\section*{The leading correction to the two-term expansion}

\subsection*{Problem}

Electrons drift through a uniform gas in a steady uniform field. The force on an electron has magnitude $eE$ and points along the polar axis, so the field points the opposite way. The setting is silane at $E/N=50$~Td, where $1~\mathrm{Td}=10^{-21}~\mathrm{V\,m^2}$ and $N$ is the molecular number density. The gas is represented by a model with assumed parameters, and the numerical results belong to this model.

With $u=mv^2/2$ the electron energy, the velocity distribution is
\begin{equation}
f=\sum_{l\ge 0} f_l(u)\,P_l(\cos\theta),
\end{equation}
where $\theta$ is measured from the force. The molecules are heavy and at rest, recoil is omitted for $l\ge1$, and inelastic scattering is isotropic. Electron production and loss are omitted. The collision term of order $l\ge 1$ is then $-N s_l v f_l$. The relaxation cross section $s_l$ is the elastic differential cross section integrated with weight $1-P_l$, plus the total inelastic cross section.

The model is specified by
\begin{equation}
f_0=A\,e^{-u/\Theta},\qquad
s_1(u)=\frac{s_c}{2}\left(\sqrt{\frac{w}{u}}+\sqrt{\frac{u}{w}}\right),\qquad
s_2=r\,s_1 ,
\end{equation}
with these assumed values:
\begin{itemize}
\item electron temperature in energy units, $\Theta=2$~eV;
\item energy of the cross-section minimum, $w=1$~eV;
\item minimum cross section, $s_c=10$~\AA$^2$;
\item ratio of relaxation cross sections, $r=1.2$.
\end{itemize}
The isotropic part $f_0$ is held fixed throughout.

\begin{enumerate}
\item[(a)] Derive $f_2$ when the expansion is truncated after $l=2$, and find its leading order in $E/N$.
\item[(b)] Evaluate $f_1/f_0$ and $f_2/f_0$ at the mean energy $u=3\Theta/2$.
\item[(c)] Find the leading correction that $f_2$ makes to the two-term drift velocity.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The second anisotropy.}
The acceleration is $a=eE/m$, and the steady Boltzmann equation has $a\,\partial f/\partial v_z$ on its left side. With $\mu=\cos\theta$,
\begin{equation}
\frac{\partial}{\partial v_z}\,(f_lP_l)
=\mu P_l\,\frac{df_l}{dv}+\frac{1-\mu^2}{v}\,\frac{dP_l}{d\mu}\,f_l .
\end{equation}
The Legendre recurrences
\begin{align}
(2l+1)\,\mu P_l&=(l+1)P_{l+1}+lP_{l-1},\\
(2l+1)(1-\mu^2)\frac{dP_l}{d\mu}&=l(l+1)\,(P_{l-1}-P_{l+1})
\end{align}
allow the coefficients of each $P_l$ to be collected. For $l=1$ and $l=2$ they give
\begin{align}
a\left[\frac{df_0}{dv}+\frac25\left(\frac{df_2}{dv}+\frac{3f_2}{v}\right)\right]&=-Ns_1v f_1,
\label{eq:one}\\
a\left[\frac23\left(\frac{df_1}{dv}-\frac{f_1}{v}\right)
+\frac37\left(\frac{df_3}{dv}+\frac{4f_3}{v}\right)\right]&=-Ns_2v f_2 .
\label{eq:two}
\end{align}

Truncation after $l=2$ sets $f_3=0$. Since $df_1/dv-f_1/v=v\,d(f_1/v)/dv$, Eq.~\eqref{eq:two} becomes
\begin{equation}
f_2=-\frac{2a}{3Ns_2}\,\frac{d}{dv}\left(\frac{f_1}{v}\right).
\end{equation}
Substituting $d/dv=mv\,d/du$ and $v=\sqrt{2u/m}$ yields
\begin{equation}
f_2=-\frac23\,\frac{eE}{Ns_2}\,u^{1/2}\frac{d}{du}\left(u^{-1/2}f_1\right).
\label{eq:ftwo}
\end{equation}
The factor $eE/(Ns_2)$ is an energy and the derivative supplies an inverse energy, so $f_2$ has the units of $f_1$.

In the same variable, Eq.~\eqref{eq:one} reads
\begin{equation}
f_1=-\frac{eE}{Ns_1}\left[\frac{df_0}{du}
+\frac25\,u^{-3/2}\frac{d}{du}\left(u^{3/2}f_2\right)\right].
\label{eq:fone}
\end{equation}
At fixed $f_0$ the first term is of first order in $E/N$. Inserting it in Eq.~\eqref{eq:ftwo} gives
\begin{equation}
f_2=\frac23\left(\frac{eE}{N}\right)^2\frac{u^{1/2}}{s_2}\,
\frac{d}{du}\left(\frac{u^{-1/2}}{s_1}\frac{df_0}{du}\right)
+O\!\left[(E/N)^4\right].
\label{eq:lead}
\end{equation}
The remainder is of fourth order for two reasons. The feedback of $f_2$ changes $f_1$ at third order, and $f_3$, which is driven by $f_2$, also begins at third order. Each enters Eq.~\eqref{eq:two} with one more factor of the field. The leading term is therefore unaffected by the truncation.

\paragraph{(b) Values at the mean energy.}
Define the energy scale
\begin{equation}
\epsilon_c=\frac{eE}{Ns_c}
=\frac{5~\mathrm{eV\,\mathring{A}^2}}{10~\mathrm{\mathring{A}^2}}
=0.500~\mathrm{eV}.
\end{equation}
The model cross section can be written $s_1=s_c(u+w)/(2\sqrt{uw})$. The first-order part of Eq.~\eqref{eq:fone} is then
\begin{equation}
\frac{f_1^{(1)}}{f_0}=\frac{2\epsilon_c\sqrt{uw}}{\Theta(u+w)} .
\end{equation}
Hence $u^{-1/2}f_1^{(1)}$ is proportional to $e^{-u/\Theta}/(u+w)$. Its logarithmic derivative is $-1/\Theta-1/(u+w)$, and Eq.~\eqref{eq:lead} gives
\begin{equation}
\frac{f_2^{(2)}}{f_0}=\frac{8\epsilon_c^2\,uw}{3r\Theta(u+w)^2}
\left(\frac1\Theta+\frac1{u+w}\right).
\label{eq:model}
\end{equation}
The superscripts denote the order in $E/N$. At $u=3\Theta/2=3$~eV,
\begin{equation}
\frac{f_1^{(1)}}{f_0}=0.217,\qquad \frac{f_2^{(2)}}{f_0}=0.0391.
\end{equation}
Both ratios are dimensionless.

The anisotropy ratios $f_1^{(1)}/f_0$ and $f_2^{(2)}/f_0$ are plotted against electron energy, on a logarithmic energy axis, for $E/N=50$~Td, $\Theta=2$~eV, $w=1$~eV, $s_c=10$~\AA$^2$ and $r=1.2$. The first ratio peaks at the cross-section minimum $u=w$, and the second, which is smaller throughout, peaks at a lower energy. Both have fallen below their maxima at the mean energy.

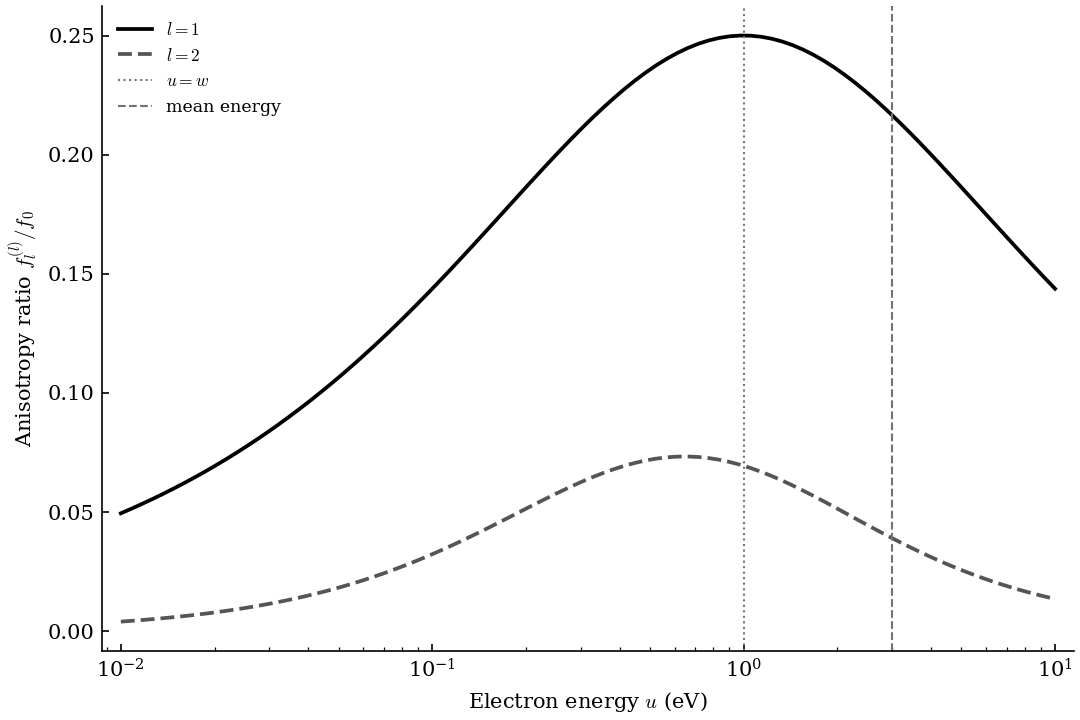

\paragraph{(c) Drift velocity.}
The average of $v\cos\theta$ selects $f_1$. Using $\int_{-1}^{1}\mu^2d\mu=2/3$ and changing from $v$ to $u$,
\begin{equation}
W=\frac13\sqrt{\frac2m}\;
\frac{\int_0^\infty u f_1\,du}{\int_0^\infty u^{1/2}f_0\,du}.
\label{eq:drift}
\end{equation}
Let $x=u/\Theta$, $b=w/\Theta=0.500$ and $\eta=\epsilon_c/\Theta=0.250$. The denominator equals $A\sqrt\pi\,\Theta^{3/2}/2$, so the two-term drift velocity is
\begin{equation}
W^{(1)}=\frac{4\eta}{3\sqrt\pi}\sqrt{\frac{2w}{m}}\,J_1,\qquad
J_1=\int_0^\infty\frac{x^{3/2}e^{-x}}{x+b}\,dx=0.581.
\end{equation}
Here $\sqrt{2w/m}=593$~km/s, and therefore
\begin{equation}
W^{(1)}=64.8~\mathrm{km/s}.
\end{equation}

The second term of Eq.~\eqref{eq:fone} provides the third-order part of $f_1$:
\begin{equation}
f_1^{(3)}=-\frac25\,\frac{2\epsilon_c\sqrt{uw}}{u+w}\,
u^{-3/2}\frac{d}{du}\left(u^{3/2}f_2^{(2)}\right).
\end{equation}
Its contribution to the numerator of Eq.~\eqref{eq:drift} is integrated by parts. The boundary terms vanish because $f_2^{(2)}$ is proportional to $u$ at small $u$ and decays exponentially at large $u$. The result is
\begin{equation}
\int_0^\infty u f_1^{(3)}du
=-\frac45\,\epsilon_c\sqrt w\int_0^\infty
\frac{u^{3/2}f_2^{(2)}}{(u+w)^2}\,du .
\end{equation}
Inserting Eq.~\eqref{eq:model} and dividing by the first-order integral gives
\begin{equation}
\frac{W^{(3)}}{W^{(1)}}=-\frac{16\,\eta^2b}{15\,r}\,\frac{J_3}{J_1},
\label{eq:ratio}
\end{equation}
where
\begin{equation}
J_3=\int_0^\infty\frac{x^{5/2}e^{-x}}{(x+b)^4}
\left(1+\frac1{x+b}\right)dx=0.241.
\end{equation}
Numerically,
\begin{equation}
\frac{W^{(3)}}{W^{(1)}}=-1.15\,\%,\qquad
W^{(3)}=-0.746~\mathrm{km/s}.
\end{equation}
Through third order the drift velocity is $W^{(1)}+W^{(3)}=64.1$~km/s.

The correction lowers the drift velocity, and its relative magnitude is smaller than $f_2^{(2)}/f_0$ at the mean energy. Thus $f_2$ is the source of the leading two-term error at fixed $f_0$, while the error in the drift velocity is a weighted integral of $f_2$. Equation~\eqref{eq:ratio} is proportional to $\eta^2$, so this relative error scales as $(E/N)^2$ when $f_0$ and the cross sections are held fixed.